Appendix: Temperature response of a degenerate FDSOI channel

Question. An undoped FDSOI n-MOSFET at 50 K is brought to 25, 75 or 100 K with all terminal voltages held. How does its drain current change, in saturation and at low drain voltage?

Model and conventions. One subband has a constant density of states D per area and energy, with spin and valleys included. Mobility μ is constant, the channel is gradual, and there is no depletion charge and no field into the buried oxide. Q is the magnitude of the electron charge per area, q > 0, and V is the quasi-Fermi potential, which runs from 0 at the source to Vd at the drain. With η = (E_F − E₁)/kT, where E_F is the local quasi-Fermi level and E₁ the subband edge,

Q = qD kT ln(1 + e^η),  U = V + kTη/q + Q/Cox.

U is the gate voltage measured from the value at which, in an empty channel, the subband edge meets the source Fermi level. This reference is taken as independent of T.

The current is Id = μ(W/L)∫Q dV from source to drain. At fixed U, dV = −dQ/Cox − (kT/q)dη. With F₁(η) = −Li₂(−e^η), whose derivative is ln(1 + e^η), integration gives

Id = μ(W/L){(Qs² − Qd²)/(2Cox) + D(kT)²[F₁(ηs) − F₁(ηd)]}.

Reasoning: sign. At fixed ε = kTη, the derivative of kT ln(1 + e^(ε/kT)) with respect to T is k[ln(1 + e^η) − η/(1 + e^(−η))]. This is positive: for η > 0 the logarithm exceeds η, and for η ≤ 0 the second term does not reduce the sum. Suppose Q at some V did not rise on warming. The gate equation would then keep ε equal or raise it, and Q would rise, a contradiction. So Q rises at every V, and Id rises with T.

Reasoning: size. The identity F₁(η) = η²/2 + π²/6 + Li₂(−e^(−η)) separates the thermal part. In saturation the source is degenerate and the drain end is empty. Dropping terms in e^(−ηs) and e^(ηd) leaves kTηs = qU/(1 + q²D/Cox), independent of T, and

ΔId = μ(W/L)(π²/6)Dk²(T₂² − T₁²)

for a change from T₁ to T₂. Doubling T therefore changes Id by four times as much as halving it, with opposite sign. At low Vd both ends are degenerate, the two π²/6 terms cancel, and ΔId vanishes to this order.

Calculation. Assumed parameters are D = 1.6 × 10¹⁴ eV⁻¹ cm⁻², Cox = 0.02 F m⁻² and μ = 1000 cm² V⁻¹ s⁻¹. The device has W/L = 10 and U = 0.4 V. Solving the gate equation at both ends gives, at 50 K, 1.49 mA for Vd = 0.8 V and 0.145 mA for Vd = 20 mV. The changes from these values are:

To 25 K: saturation, predicted −5.87 µA, calculated −5.87 µA; low Vd, calculated −2.30 nA.

To 75 K: saturation, predicted 9.79 µA, calculated 9.67 µA; low Vd, calculated 28.4 nA.

To 100 K: saturation, predicted 23.5 µA, calculated 22.8 µA; low Vd, calculated 121 nA.

At 100 K, where ηs has fallen to 3.33, the prediction for saturation exceeds the calculated change by 2.9 %. The calculated change there is 1.5 % of the initial current, against 0.083 % at low Vd.

The saturation current climbs ever more steeply with temperature, while the current at low Vd stays almost flat on the same relative scale. The predicted saturation curve follows the calculated one closely at first and runs slightly above it towards 100 K. Each change is plotted as a percentage of the calculated current at 50 K in the same bias condition, with U = 0.4 V and Vd = 0.8 V in saturation or 20 mV at low drain voltage.

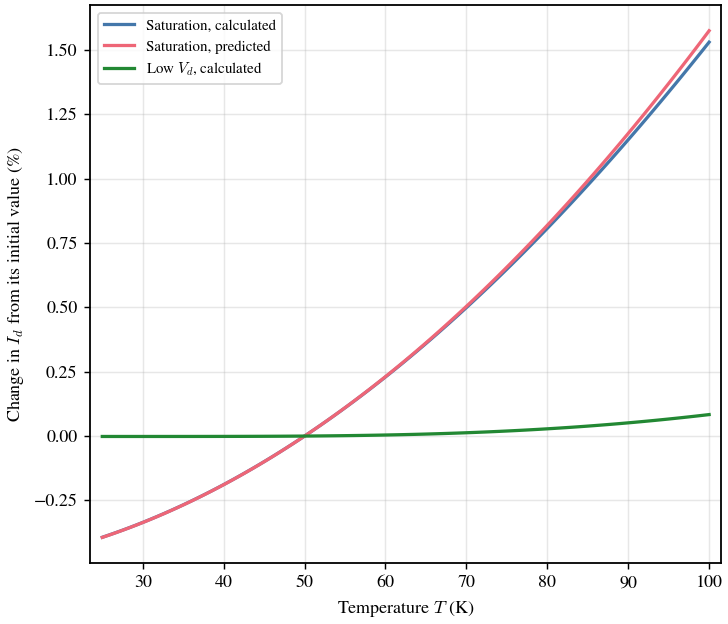

